# The cubic elastic tensor and the directional Young's modulus

## Premises, conventions and statement

Consider a homogeneous crystal under a small uniform strain $\varepsilon_{ij}$, measured from a stress-free state. The strain and the stress $\sigma_{ij}$ are symmetric tensors, tension is positive, and repeated Cartesian indices are summed. The stress is taken to be linear in the strain and to derive from an energy density $w$:

$$w=\tfrac12 C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl},\qquad \sigma_{ij}=C_{ijkl}\,\varepsilon_{kl}. \tag{1}$$

Here $w$ is the free energy at fixed temperature or the internal energy at fixed entropy, and all moduli refer to the same choice. The symmetry of stress and strain gives the minor symmetries $C_{ijkl}=C_{jikl}=C_{ijlk}$, and the existence of $w$ gives the major symmetry $C_{ijkl}=C_{klij}$. The crystal is taken to be stable, meaning that $w>0$ for every nonzero strain. The stiffness then has an inverse, the compliance, with $\varepsilon_{ij}=S_{ijkl}\sigma_{kl}$.

In Voigt notation the index pairs $11,22,33,23,31,12$ are numbered $1$ to $6$. Stresses carry no extra factor, so that $\sigma_4=\sigma_{23}$, while the shear strains are doubled:

$$(e_1,\dots,e_6)=(\varepsilon_{11},\ \varepsilon_{22},\ \varepsilon_{33},\ 2\varepsilon_{23},\ 2\varepsilon_{31},\ 2\varepsilon_{12}).$$

The $6\times6$ matrices are defined by $\sigma_a=\sum_b C_{ab}e_b$ and $e_a=\sum_b S_{ab}\sigma_b$. With this convention $C_{44}=C_{2323}$ but $S_{44}=4S_{2323}$.

The five cubic classes are $23$ ($T$), $m\bar3$ ($T_h$), $432$ ($O$), $\bar43m$ ($T_d$) and $m\bar3m$ ($O_h$). The coordinate axes are placed along the cube edges. Each of the five groups then contains $T$ and is contained in $O_h$, which consists of the 48 matrices that permute the coordinates and change their signs. By Neumann's principle, the elastic tensor is invariant under every operation of the crystal's point group.

Two response functions are defined for a unit vector $\mathbf n$. Young's modulus is the ratio of stress to longitudinal strain under a uniaxial stress along $\mathbf n$, with all strain components free to adjust:

$$\sigma_{ij}=\sigma_0\,n_in_j,\qquad \frac1{E(\mathbf n)}=\frac{n_i\varepsilon_{ij}n_j}{\sigma_0}. \tag{2}$$

The linear compressibility is the relative shortening along $\mathbf n$ per unit hydrostatic pressure:

$$\sigma_{ij}=-p\,\delta_{ij},\qquad \beta(\mathbf n)=-\frac{n_i\varepsilon_{ij}n_j}{p}. \tag{3}$$

**Result.** All five cubic classes have three independent elastic constants, $C_{11}$, $C_{12}$ and $C_{44}$, and

$$\frac1{E(\mathbf n)}=S_{11}-2\left(S_{11}-S_{12}-\tfrac12S_{44}\right)J(\mathbf n),\qquad J=n_1^2n_2^2+n_2^2n_3^2+n_3^2n_1^2. \tag{4}$$

The crystal is elastically isotropic if and only if the Zener ratio

$$A=\frac{2C_{44}}{C_{11}-C_{12}} \tag{5}$$

equals 1. For $A\ne1$ the extreme values of $E$ lie along $\langle100\rangle$ and $\langle111\rangle$. For every $A$ the linear compressibility is $\beta=S_{11}+2S_{12}$, independent of direction.

## First derivation: the invariant polynomial in components

### Reduction of the energy

The energy is a quadratic form in the six strains $e_a$, so it has $6\cdot7/2=21$ coefficients before any point symmetry is imposed. An orthogonal transformation $g$ sends the strain matrix $\varepsilon$ to $g\varepsilon g^{\mathsf T}$, and $w$ must keep its value.

The twofold rotation about $x_1$ is $g=\mathrm{diag}(1,-1,-1)$. It leaves $e_1,e_2,e_3,e_4$ unchanged and reverses $e_5$ and $e_6$. The twofold rotation about $x_2$ leaves $e_1,e_2,e_3,e_5$ unchanged and reverses $e_4$ and $e_6$. Each of the nine products of a normal strain with a shear strain changes sign under at least one of these rotations, and so does each of the three products of two different shear strains. Their twelve coefficients must vanish. Nine monomials remain:

$$e_1^2,\ e_2^2,\ e_3^2;\qquad e_1e_2,\ e_2e_3,\ e_3e_1;\qquad e_4^2,\ e_5^2,\ e_6^2.$$

The threefold rotation about $[111]$ permutes the axes cyclically. It therefore permutes $e_1,e_2,e_3$ cyclically, and likewise $e_4,e_5,e_6$. The three monomials of each set above are carried into one another and must share a coefficient. Hence

$$w=\tfrac12C_{11}\left(e_1^2+e_2^2+e_3^2\right)+C_{12}\left(e_1e_2+e_2e_3+e_3e_1\right)+\tfrac12C_{44}\left(e_4^2+e_5^2+e_6^2\right). \tag{6}$$

The rotations used so far belong to $T$, so every cubic class has at most three constants. Conversely, any operation of $O_h$ permutes the normal strains among themselves and permutes the shear strains among themselves, possibly with changes of sign. Each of the three brackets in (6) is unchanged by this. No operation of any cubic class can therefore impose a further relation, and the number of constants is three in all five classes.

Evaluating (6) for $e_1=e_2=e_3$, for $e_1=-e_2$ and for a pure $e_4$, with the other strains zero in each case, shows that stability requires

$$C_{11}+2C_{12}>0,\qquad C_{11}-C_{12}>0,\qquad C_{44}>0. \tag{7}$$

### Inversion of Hooke's law

Differentiating (6) gives the stresses $\sigma_a=\partial w/\partial e_a$:

$$\sigma_1=(C_{11}-C_{12})\,e_1+C_{12}\,(e_1+e_2+e_3),\qquad \sigma_4=C_{44}\,e_4,$$

together with their cyclic counterparts. The sum of the three normal equations is

$$\sigma_1+\sigma_2+\sigma_3=(C_{11}+2C_{12})(e_1+e_2+e_3).$$

Using it to eliminate $e_1+e_2+e_3$ from the equation for $\sigma_1$ yields

$$e_1=\frac1{C_{11}-C_{12}}\left[\sigma_1-\frac{C_{12}}{C_{11}+2C_{12}}(\sigma_1+\sigma_2+\sigma_3)\right],\qquad e_4=\frac{\sigma_4}{C_{44}}.$$

The compliance matrix thus has the same pattern as the stiffness matrix, with

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{44}=\frac1{C_{44}}. \tag{8}$$

The inequalities (7) ensure that no denominator vanishes.

### Uniaxial stress

For the stress in (2), $\sigma_1=\sigma_0n_1^2$, $\sigma_4=\sigma_0n_2n_3$ and $\sigma_1+\sigma_2+\sigma_3=\sigma_0$. The tensor strains are

$$\varepsilon_{11}=\sigma_0\left[(S_{11}-S_{12})\,n_1^2+S_{12}\right],\qquad \varepsilon_{23}=\tfrac12e_4=\tfrac12\sigma_0S_{44}\,n_2n_3,$$

and cyclically. Each off-diagonal component occurs twice in $n_i\varepsilon_{ij}n_j$, which cancels the factor $\tfrac12$. Therefore

$$\frac1E=(S_{11}-S_{12})\left(n_1^4+n_2^4+n_3^4\right)+S_{12}+S_{44}J.$$

Squaring $n_1^2+n_2^2+n_3^2=1$ gives $n_1^4+n_2^4+n_3^4=1-2J$, and substitution produces (4). By (8), the coefficient that controls the direction dependence is

$$\Delta\equiv S_{11}-S_{12}-\tfrac12S_{44}=\frac1{C_{11}-C_{12}}-\frac1{2C_{44}}=\frac{A-1}{2C_{44}}. \tag{9}$$

Since $C_{44}>0$, $\Delta$ has the sign of $A-1$.

### Stationary directions

For $\Delta\ne0$ the stationary directions of $E$ are those of $J$ on the unit sphere. With a Lagrange multiplier $\mu$ the condition on the first component is $2n_1(n_2^2+n_3^2)=2\mu n_1$, or

$$n_1\left(1-n_1^2-\mu\right)=0,$$

and the same holds for $n_2$ and $n_3$. All nonzero components must therefore have equal squares. One, two or three nonzero components give the families $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$, with $J=0$, $\tfrac14$ and $\tfrac13$. A smooth function on a sphere takes its extreme values at stationary points, so $0\le J\le\tfrac13$.

The $\langle110\rangle$ directions are saddle points. In the $(001)$ plane, at an angle $\varphi$ from $[100]$, one has $J=\tfrac14\sin^22\varphi$, which has a maximum at $[110]$. In the $(1\bar10)$ plane, with $n_3=t$ and $n_1^2=n_2^2=(1-t^2)/2$, one has $J=\tfrac14+\tfrac12t^2-\tfrac34t^4$, which has a local minimum at $[110]$.

For $A>1$, $1/E$ decreases as $J$ grows, so $E$ is smallest along $\langle100\rangle$ and largest along $\langle111\rangle$. For $A<1$ the two are exchanged.

How does $E$ vary between these stationary directions in a real crystal? The plot shows (4) for the copper constants used below, with $A$ = 3.21, as $\mathbf n$ turns through an angle $\psi$ from $[001]$ in the $(1\bar10)$ plane and in the $(100)$ plane. The modulus rises from 66.8 GPa along $\langle100\rangle$ to 191.8 GPa along $\langle111\rangle$, while the $\langle110\rangle$ value of 130.7 GPa is a local minimum of the first curve and the maximum of the second, as expected of a saddle point.

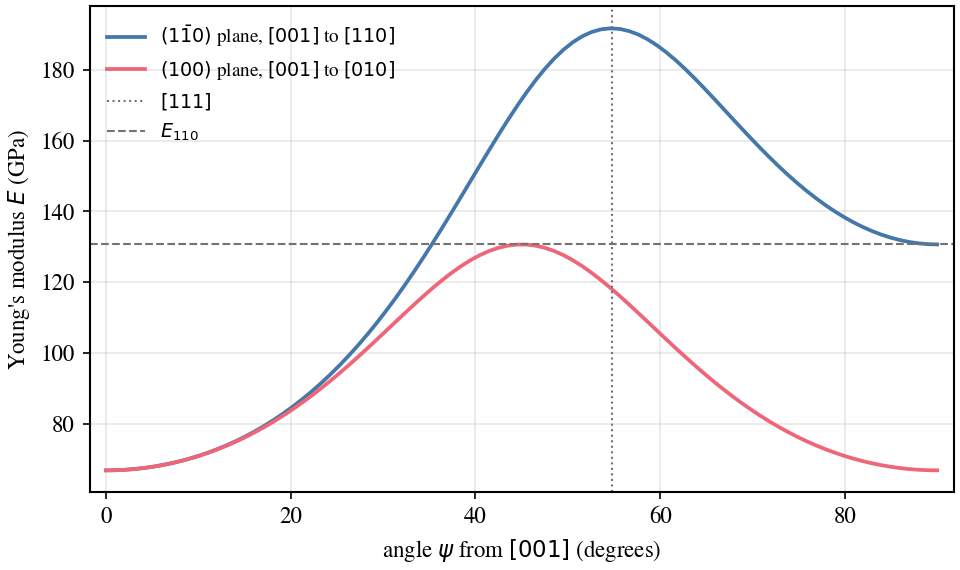

### Isotropy and hydrostatic pressure

Equations (4) and (9) show that a direction-independent $E$ requires $A=1$. To see that this condition makes the whole tensor isotropic, regroup (6) as

$$w=\tfrac12C_{12}(\mathrm{tr}\,\varepsilon)^2+C_{44}\,\mathrm{tr}(\varepsilon^2)+\tfrac12(C_{11}-C_{12}-2C_{44})\left(e_1^2+e_2^2+e_3^2\right).$$

The two traces are invariant under all rotations, and the last term vanishes at $A=1$.

Under hydrostatic pressure, $\sigma_1=\sigma_2=\sigma_3=-p$ and the shear stresses vanish. The strain is $\varepsilon_{ij}=-p(S_{11}+2S_{12})\delta_{ij}$, and (3) and (8) give

$$\beta=S_{11}+2S_{12}=\frac1{C_{11}+2C_{12}} \tag{10}$$

for every $\mathbf n$. This completes the first derivation.

## Second derivation: characters and projection operators

### Counting the invariants

Let $V$ be the six-dimensional space of real symmetric second-rank tensors, with the scalar product $a:b=a_{ij}b_{ij}$. The point group acts on $V$ by $a\mapsto gag^{\mathsf T}$, which preserves this product. The stiffness is a linear operator $\mathsf C$ on $V$. The major symmetry says that $\mathsf C$ is a symmetric operator, and Neumann's principle says that it commutes with the group action. The number of elastic constants is the dimension of the space of such operators.

The matrices $g$ and $-g$ act identically on $V$, so every improper operation can be replaced by the rotation $-g$. The classes $23$ and $m\bar3$ then act as the rotation group $T$, and the classes $432$, $\bar43m$ and $m\bar3m$ act as the rotation group $O$. Two calculations cover all five classes.

Two facts about representations of a finite group are needed. First, by character orthogonality, the number of linearly independent invariants in a representation is the group average of its character. Second, if $g$ has eigenvalues $d_r$ in a representation with character $\chi$, its eigenvalues in the symmetric square are the products $d_rd_s$ with $r\le s$. The symmetric square therefore has the character

$$\chi^{\rm sym}(g)=\tfrac12\left[\chi(g)^2+\chi(g^2)\right]. \tag{11}$$

A rotation through $\theta$ has the character $\chi=1+2\cos\theta$ on ordinary vectors. The space $V$ is the symmetric square of the vector representation, and the space $W$ of symmetric operators on $V$ is the symmetric square of $V$. Applying (11) twice gives the following table.

| Rotation angle | Number in $T$ | Number in $O$ | $\chi$ | $\chi_V$ | $\chi_W$ |
|---|---|---|---|---|---|
| $0$ | 1 | 1 | 3 | 6 | 21 |
| $2\pi/3$ | 8 | 8 | 0 | 0 | 0 |
| $\pi$ | 3 | 9 | $-1$ | 2 | 5 |
| $\pi/2$ | 0 | 6 | 1 | 0 | 1 |

The nine twofold rotations of $O$ are the three about the cube axes and the six about the face diagonals. The averages of $\chi_W$ are

$$N_T=\frac{21+3\cdot5}{12}=3,\qquad N_O=\frac{21+9\cdot5+6\cdot1}{24}=3. \tag{12}$$

Every cubic class has three independent constants.

### Spectral form of stiffness and compliance

Any tensor $a$ in $V$ splits into a multiple of the unit tensor $\mathbf 1$, a traceless diagonal part and an off-diagonal part. Writing $a^{\rm diag}$ for $a$ with its off-diagonal elements set to zero, define

$$\mathsf P_0a=\tfrac13(\mathrm{tr}\,a)\,\mathbf 1,\qquad \mathsf P_da=a^{\rm diag}-\tfrac13(\mathrm{tr}\,a)\,\mathbf 1,\qquad \mathsf P_sa=a-a^{\rm diag}.$$

These operators project onto mutually orthogonal subspaces of dimensions 1, 2 and 3, and their sum is the identity on $V$. A signed permutation of the axes preserves the trace, takes diagonal tensors to diagonal tensors, and takes off-diagonal tensors to off-diagonal tensors. The three projectors thus commute with every cubic group. They are also symmetric and linearly independent, so by (12) they form a basis of the allowed stiffness operators:

$$\mathsf C=\lambda_0\mathsf P_0+\lambda_d\mathsf P_d+\lambda_s\mathsf P_s,\qquad \mathsf S=\frac{\mathsf P_0}{\lambda_0}+\frac{\mathsf P_d}{\lambda_d}+\frac{\mathsf P_s}{\lambda_s}. \tag{13}$$

The three $\lambda$ are the eigenvalues of $\mathsf C$. Stability is equivalent to their being positive, and the compliance follows by taking their reciprocals.

To connect them with the Voigt constants, apply $\mathsf C$ to the tensor $\mathrm{diag}(1,0,0)$. Its projections are $\tfrac13\mathbf 1$, $\mathrm{diag}(\tfrac23,-\tfrac13,-\tfrac13)$ and zero. The $11$ and $22$ components of the image are $C_{11}=(\lambda_0+2\lambda_d)/3$ and $C_{12}=(\lambda_0-\lambda_d)/3$. A pure shear $\varepsilon_{23}=\varepsilon_{32}=e_4/2$ gives $\sigma_4=\lambda_se_4/2$. Hence

$$\lambda_0=C_{11}+2C_{12},\qquad \lambda_d=C_{11}-C_{12},\qquad \lambda_s=2C_{44}, \tag{14}$$

and the Zener ratio is the ratio of the two shear eigenvalues, $A=\lambda_s/\lambda_d$. Applying $\mathsf S$ to the same tensors, and using $e_4=2\varepsilon_{23}$, gives

$$S_{11}=\frac1{3\lambda_0}+\frac2{3\lambda_d},\qquad S_{12}=\frac1{3\lambda_0}-\frac1{3\lambda_d},\qquad S_{44}=\frac2{\lambda_s}. \tag{15}$$

### Young's modulus as a weighted mean

Let $M$ be the tensor with components $M_{ij}=n_in_j$. It has unit norm, since $M:M=(\mathbf n\cdot\mathbf n)^2=1$. Definition (2) reads $1/E=M:\mathsf SM$, and (13) turns it into

$$\frac1E=\frac{q_0}{\lambda_0}+\frac{q_d}{\lambda_d}+\frac{q_s}{\lambda_s},$$

where each weight $q$ is the squared norm of the corresponding projection of $M$. The weights are non-negative, and by orthogonality they add up to 1.

Because $\mathrm{tr}\,M=1$, the first projection is $\tfrac13\mathbf 1$ and $q_0=\tfrac13$ for every direction. The third weight is the sum of the squares of the six off-diagonal elements, $q_s=2J$. The remainder is $q_d=\tfrac23-2J$. Thus

$$\frac1{E(\mathbf n)}=\frac1{3\lambda_0}+\frac{\tfrac23-2J}{\lambda_d}+\frac{2J}{\lambda_s}. \tag{16}$$

By (15), the terms without $J$ add up to $S_{11}$, while $1/\lambda_d=S_{11}-S_{12}$ and $1/\lambda_s=\tfrac12S_{44}$. Equation (16) is therefore (4).

### Extrema, isotropy and pressure

A change of direction transfers weight between the two shear subspaces, with the sum $q_d+q_s=\tfrac23$ fixed. The extreme values of $1/E$ are reached when one of these weights vanishes. The weight $q_s$ vanishes when $M$ is diagonal, which means that $\mathbf n$ lies along $\langle100\rangle$. The weight $q_d$ vanishes when the diagonal elements of $M$ are equal, which means that $\mathbf n$ lies along $\langle111\rangle$. The extremes are

$$\frac1{E_{100}}=\frac1{3\lambda_0}+\frac2{3\lambda_d},\qquad \frac1{E_{111}}=\frac1{3\lambda_0}+\frac2{3\lambda_s}, \tag{17}$$

so $E_{111}>E_{100}$ for $A>1$ and $E_{111}<E_{100}$ for $A<1$.

An isotropic crystal must have $E_{100}=E_{111}$, hence $\lambda_s=\lambda_d$ and $A=1$. Conversely, if $\lambda_s=\lambda_d$, the stiffness is a combination of $\mathsf P_0$ and the identity on $V$. Both commute with all rotations, so the crystal is isotropic.

Finally, the hydrostatic stress $-p\mathbf 1$ is an eigenvector of $\mathsf S$ with eigenvalue $1/\lambda_0$. The strain is $-p\mathbf 1/\lambda_0$, and (3) with (15) gives $\beta=1/\lambda_0=S_{11}+2S_{12}$ in every direction. This completes the second derivation.

## Both routes applied to a copper line

Model a metal line as a single crystal of copper with its axis along $\mathbf n$, in uniform uniaxial stress with free side faces. The compiled room-temperature values for fcc copper, listed by Blaschke, are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. They satisfy (7) and give a Zener ratio of 3.21.

The first route uses the compliances (8): $S_{11}$ = 0.0150 GPa$^{-1}$, $S_{12}$ = −0.00627 GPa$^{-1}$ and $S_{44}$ = 0.0132 GPa$^{-1}$, so that $\Delta$ = 0.0146 GPa$^{-1}$. The second uses the eigenvalues (14): $\lambda_0$ = 410.7 GPa, $\lambda_d$ = 47.1 GPa and $\lambda_s$ = 151.4 GPa.

| Axis | $J$ | $q_d$ | $q_s$ | $E$ from (4), GPa | $E$ from (16), GPa |
|---|---|---|---|---|---|
| $\langle100\rangle$ | $0$ | $2/3$ | $0$ | 66.8 | 66.8 |
| $\langle110\rangle$ | $1/4$ | $1/6$ | $1/2$ | 130.7 | 130.7 |
| $\langle111\rangle$ | $1/3$ | $0$ | $2/3$ | 191.8 | 191.8 |

At equal axial strain, a line along $\langle111\rangle$ carries 2.87 times the stress of a line along $\langle100\rangle$. This factor is smaller than $A$. The reason follows from (17), which gives

$$\frac{E_{111}}{E_{100}}=\frac{1/\lambda_0+A\,(2/\lambda_s)}{1/\lambda_0+2/\lambda_s},$$

a mean of 1 and $A$ with positive weights. Under hydrostatic pressure, lines of all orientations shorten by the same fraction, with $\beta$ = 0.00243 GPa$^{-1}$.

## What each route assumes

**Shared premises.** Both routes use small uniform strains about a stress-free state, symmetric stress, a linear law derived from an energy, stability, and invariance under a cubic point group. Equation (4) holds for a single crystal under these premises, with $\mathbf n$ referred to the cube axes and with the stress, as opposed to the strain, prescribed to be uniaxial.

**The component route.** This route needs the explicit action of two twofold rotations and one threefold rotation, and the fact that every cubic group lies between $T$ and $O_h$. The first inclusion bounds the number of constants from above, and the second shows that the bound is attained. The remaining steps are the solution of linear equations and a constrained differentiation, which also locates the saddle points. The factor $\tfrac12$ in front of $S_{44}$ in (4) depends on the doubling of the shear strains in the Voigt convention.

**The representation route.** This route needs character orthogonality, the number of rotations of each angle, and the equal action of $g$ and $-g$ on $V$. The count (12) is what proves that the three projectors exhaust the possibilities. The reading of $1/E$ as a weighted mean uses the scalar product $a:b$, in which each off-diagonal element counts twice, so that $M:M=1$. Because $e_4=2\varepsilon_{23}$, the shear eigenvalue is $2C_{44}$, whereas the diagonal entry of the Voigt matrix is $C_{44}$. The Voigt convention enters at the translation (14) and (15), after the count and the spectral form have been established.

**The role of stability.** Neither count of the constants uses stability. The inversion needs the three quantities in (14) to be nonzero. Their positivity makes $E$ positive and finite in every direction and lets the sign of $A-1$ decide which of the two extreme directions is the stiffer.

**The role of the energy.** The first route uses the existence of $w$ when it assigns a single coefficient to $e_1e_2$, and the second when it takes the symmetric square of $V$. Without the major symmetry, $\mathsf C$ could be any operator on $V$ that commutes with the group. The character to be averaged would be $\chi_V^2$, giving

$$N_T'=\frac{36+3\cdot4}{12}=4,\qquad N_O'=\frac{36+9\cdot4}{24}=3.$$

The fourth constant can be identified in components. The threefold rotation requires $C_{12}=C_{23}=C_{31}$ and $C_{21}=C_{32}=C_{13}$, but it does not connect the two sets. Their difference adds to the block of normal components a multiple of

$$K=\begin{pmatrix}0&1&-1\\-1&0&1\\1&-1&0\end{pmatrix}.$$

This matrix is unchanged by cyclic permutations and changes sign when $e_1$ and $e_2$ are exchanged, as they are by a fourfold rotation about $x_3$. In the classes $432$, $\bar43m$ and $m\bar3m$ the point symmetry removes it. In $23$ and $m\bar3$ it is the existence of the energy that reduces four constants to three.

The isotropy of the linear compressibility does not depend on the major symmetry. The average of $\chi_V$ over $T$ is $(6+3\cdot2)/12=1$, so the multiples of $\mathbf 1$ are all the invariant tensors in $V$. Hydrostatic stress is invariant, and a compliance that commutes with the group maps it to an invariant strain. That strain is a multiple of $\mathbf 1$ and shortens every direction by the same fraction.